# Crack length under a flexible template lifted at its edge

## Problem

A flexible glass template adheres to a cured imprint resist on a wafer. One edge is lifted, and a separation front runs inward from that edge.

**Given**

- template thickness $t$ = 200 µm
- final lift of the edge $\delta$ = 100 µm
- template length normal to the lifted edge $L$ = 100 mm, width along the edge $b$ = 100 mm
- starter crack along the full edge, length $a_0$ = 5 mm

**Assumed parameters of the model template**

- Young's modulus $E$ = 70 GPa (assumed)
- Poisson's ratio $\nu$ = 0.2 (assumed)
- separation energy $\Gamma$ = 0.1 J/m² (assumed): the work needed per unit of separated area

**Find**

1. the lift $\delta_0$ at which the starter crack begins to grow, and the crack length $a$ at the final lift
2. the edge force during the lift, and its peak
3. the largest bending stress in the template
4. the work done by the lifting tool, split into stored and spent energy
5. the separation energy of a second template with another release coat but the same $E$, $\nu$, $t$ and $a_0$, whose front advances to 11 ± 0.2 mm at the same final lift

## Premises and conventions

- The wafer and resist are rigid. The template is linear elastic, and flat when unloaded.
- The front is straight and parallel to the edge. Strain along the width is zero (plane strain).
- The template bends as a thin plate with small slope. Shear deformation and weight are left out.
- The lifted edge carries a vertical force. It is free to rotate and to move sideways, so there is no edge moment and no membrane tension.
- The lift rises slowly. $\Gamma$ is constant, independent of speed and position.
- $x$ runs from the front ($x=0$) to the lifted edge ($x=a$). $w(x)$ is the upward deflection.
- $p$ is the edge force per unit width, positive upward. Energies $U$, $\Pi$ and $W$ are also per unit width, in J/m.

## Solution

### Step 1: plate stiffness

Take $y$ along the width and $z$ through the thickness. With $\varepsilon_{yy}=0$ and $\sigma_{zz}=0$, Hooke's law gives $\sigma_{yy}=\nu\sigma_{xx}$. Hence

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}=\frac{1-\nu^2}{E}\,\sigma_{xx},\qquad E'=\frac{E}{1-\nu^2}.$$

The bending stiffness per unit width is

$$B=\frac{E't^3}{12}.$$

Numbers:

- $E'$ = 72.9 GPa
- $B$ = 0.0486 N m (from Pa · m³ = N m)

### Step 2: shape of the lifted strip

No distributed load acts on the strip, so $w''''=0$ and $w$ is a cubic. Four conditions fix it:

- at the front, bonded to a rigid base: $w(0)=0$, $w'(0)=0$
- at the edge, lifted without a moment: $w(a)=\delta$, $w''(a)=0$

The solution is

$$w(x)=\frac{\delta\,(3ax^2-x^3)}{2a^3},\qquad w''(x)=\frac{3\delta\,(a-x)}{a^3}.$$

The edge force per unit width follows from the third derivative:

$$p=-B\,w'''=\frac{3B\delta}{a^3}=\frac{E't^3\delta}{4a^3}.$$

### Step 3: stored energy

$$U=\frac{B}{2}\int_0^a (w'')^2\,dx=\frac{B}{2}\cdot\frac{3\delta^2}{a^3}=\frac{E't^3\delta^2}{8a^3}.$$

Check: a linear spring stores $U=p\delta/2$, which gives the same expression.

### Step 4: where the front stops

Hold the edge at $\delta$. The edge does not move while the front advances, so the tool does no work. The energy released per unit of new separated area is then

$$G=-\left(\frac{\partial U}{\partial a}\right)_{\delta}=\frac{3E't^3\delta^2}{8a^4}.$$

Creating the separated area costs $\Gamma$ per unit area. The total energy is $\Pi(a)=U(a)+\Gamma a$, and

$$\frac{d\Pi}{da}=\Gamma-G.$$

- $G>\Gamma$: advance lowers $\Pi$, and the front moves.
- $G<\Gamma$: advance raises $\Pi$, and the front stays.
- $G=\Gamma$: the front is in equilibrium.

Setting $G=\Gamma$ gives

$$\boxed{a=\left(\frac{3E't^3\delta^2}{8\Gamma}\right)^{1/4}}$$

The equilibrium is stable, because

$$\frac{d^2\Pi}{da^2}=\frac{3E't^3\delta^2}{2a^5}>0.$$

Units: Pa · m³ · m² / (J/m²) = (N/m²) · m⁵ / (N/m) = m⁴. The fourth root is a length.

### Step 5: onset and final length

The starter crack stays at $a_0$ until $G(a_0)=\Gamma$. Solving for the lift,

$$\delta_0=a_0^2\sqrt{\frac{8\Gamma}{3E't^3}}.$$

For $\delta\ge\delta_0$ the front follows the boxed formula. At $\delta=\delta_0$ that formula returns $a=a_0$, so growth begins without a jump.

Numbers:

- $E't^3$ = 0.583 N m
- $\delta_0$ = 16.9 µm, below the final lift
- $a^4$ = 2.19 × 10⁻⁸ m⁴ at the final lift
- **$a$ = 12.2 mm**

This is shorter than the template length, so the template is still attached at the final lift.

Scaling at fixed other parameters: $a\propto\delta^{1/2}$, $a\propto t^{3/4}$, $a\propto\Gamma^{-1/4}$. Doubling the crack length takes four times the lift.

Compared with a lift of 25 µm, a lift of 100 µm moves the point where $G$ has fallen to $\Gamma$ from $a$ = 6.08 mm to 12.2 mm. The plot shows $G$ against crack length at three fixed lifts, for $t$ = 200 µm and $E'$ = 72.9 GPa, with $\Gamma$ = 0.1 J/m² as the horizontal line. To the left of each crossing $G>\Gamma$ and the front advances; to the right $G<\Gamma$ and it stays.

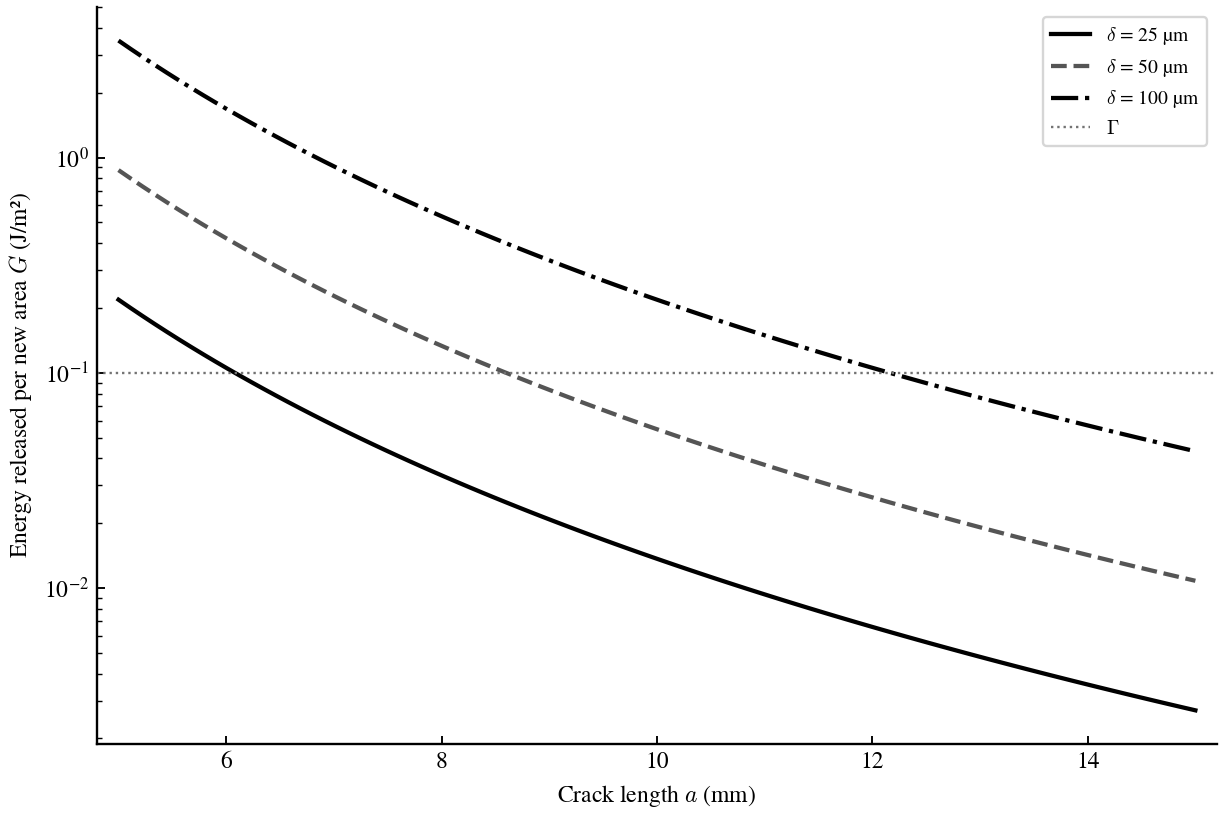

### Step 6: edge force

**Before growth**, $a=a_0$ and the force rises linearly:

$$p=\frac{E't^3\delta}{4a_0^3}.$$

**During growth**, combine $U=p\delta/2$ with $U=Ga/3$ and $G=\Gamma$:

$$p=\frac{2\Gamma a}{3\delta}\propto\delta^{-1/2}.$$

The force rises up to $\delta_0$ and falls afterwards. The peak therefore lies at onset:

$$p_{\max}=\frac{2\Gamma a_0}{3\delta_0}=\frac{1}{a_0}\sqrt{\frac{\Gamma E't^3}{6}}.$$

Numbers:

- $p_{\max}$ = 19.7 N/m, or $bp_{\max}$ = 1.97 N on the full edge
- at the final lift, $p$ = 8.11 N/m, or $bp$ = 0.811 N

A longer starter crack lowers the peak force as $1/a_0$, as long as $\delta_0$ remains below the final lift.

### Step 7: largest bending stress

The curvature is largest at the front, where $w''(0)=3\delta/a^2$. The surface strain there is $t/2$ times the curvature:

$$\sigma_{\max}=E'\,\frac{t}{2}\,\frac{3\delta}{a^2}=\frac{3E't\delta}{2a^2}.$$

During growth, insert $a^2=\sqrt{3E't^3\delta^2/(8\Gamma)}$:

$$\sigma_{\max}=\sqrt{\frac{6\Gamma E'}{t}}.$$

The lift cancels. Once the front moves, further lifting lengthens the crack but does not raise the largest bending stress.

Number: $\sigma_{\max}$ = 14.8 MPa. This is the plate-bending stress; the local stress field of the crack tip is not part of the model.

Before growth, $\sigma_{\max}=3E't\delta/(2a_0^2)$ rises linearly with the lift and reaches the same value at $\delta_0$.

### Step 8: values along the lift

The first row is onset. The others use the boxed formula.

| Lift (µm) | Crack length (mm) | Force per width (N/m) | Bending stress at front (MPa) |
|---:|---:|---:|---:|
| 16.9 | 5 | 19.7 | 14.8 |
| 25 | 6.08 | 16.2 | 14.8 |
| 50 | 8.60 | 11.5 | 14.8 |
| 100 | 12.2 | 8.11 | 14.8 |

### Step 9: energy account

The tool's work per unit width has two parts.

Loading the starter crack from zero lift to $\delta_0$:

$$W_1=\frac{p_{\max}\delta_0}{2}=\frac{\Gamma a_0}{3}.$$

Growth from $\delta_0$ to $\delta$: write $a=C\delta^{1/2}$, with $C$ constant. Then

$$W_2=\int_{\delta_0}^{\delta}\frac{2\Gamma C}{3}\,u^{-1/2}\,du=\frac{4\Gamma}{3}(a-a_0).$$

The sum is

$$W=W_1+W_2=\frac{4\Gamma a}{3}-\Gamma a_0.$$

The same total follows from where the energy goes:

- stored in bending at the final lift: $U=\Gamma a/3$ = 4.05 × 10⁻⁴ J/m
- spent on new separated area: $\Gamma(a-a_0)$ = 7.16 × 10⁻⁴ J/m
- total: $W$ = 0.00112 J/m

Over the full width, the work is $bW$ = 1.12 × 10⁻⁴ J.

During growth, each increment of work divides in a fixed ratio: three quarters separate the interface, and one quarter is stored in bending.

### Step 10: second template

Its front has advanced beyond $a_0$, so $G=\Gamma$ holds at the final lift. Invert the boxed formula:

$$\Gamma_2=\frac{3E't^3\delta^2}{8a_2^4}.$$

With $a_2$ = 11 mm, $\Gamma_2$ = 0.149 J/m².

Since $\Gamma_2\propto a_2^{-4}$, a small reading error is multiplied by four:

$$\frac{|\Delta\Gamma_2|}{\Gamma_2}=4\,\frac{|\Delta a_2|}{a_2}.$$

To first order, the reading error of 0.2 mm gives a relative error of 7.3 %, or ± 0.011 J/m². This covers the length reading, with $E'$, $t$ and $\delta$ taken as known.

### Step 11: check of the small-slope premise

The slope is largest at the lifted edge:

$$w'(a)=\frac{3\delta}{2a}.$$

During growth it increases as $\delta^{1/2}$, so its largest value belongs to the final lift: 0.0123.

The full curvature is $w''/(1+w'^2)^{3/2}$. For the computed shape, the denominator exceeds 1 by at most 2.3 × 10⁻⁴. Replacing the curvature by $w''$ is consistent with this shape.

## Answers

1. Growth starts at $\delta_0$ = 16.9 µm. At the final lift, **$a$ = 12.2 mm**.
2. The edge force peaks at 1.97 N at onset and falls to 0.811 N at the final lift.
3. The largest bending stress is 14.8 MPa, constant during growth.
4. The tool does 1.12 × 10⁻⁴ J of work: 4.05 × 10⁻⁵ J stored and 7.16 × 10⁻⁵ J spent on separation.
5. The second template has $\Gamma_2$ = 0.149 J/m², with a reading error of ± 0.011 J/m².

These values belong to the model template with the assumed $E$, $\nu$ and, in answers 1 to 4, $\Gamma$.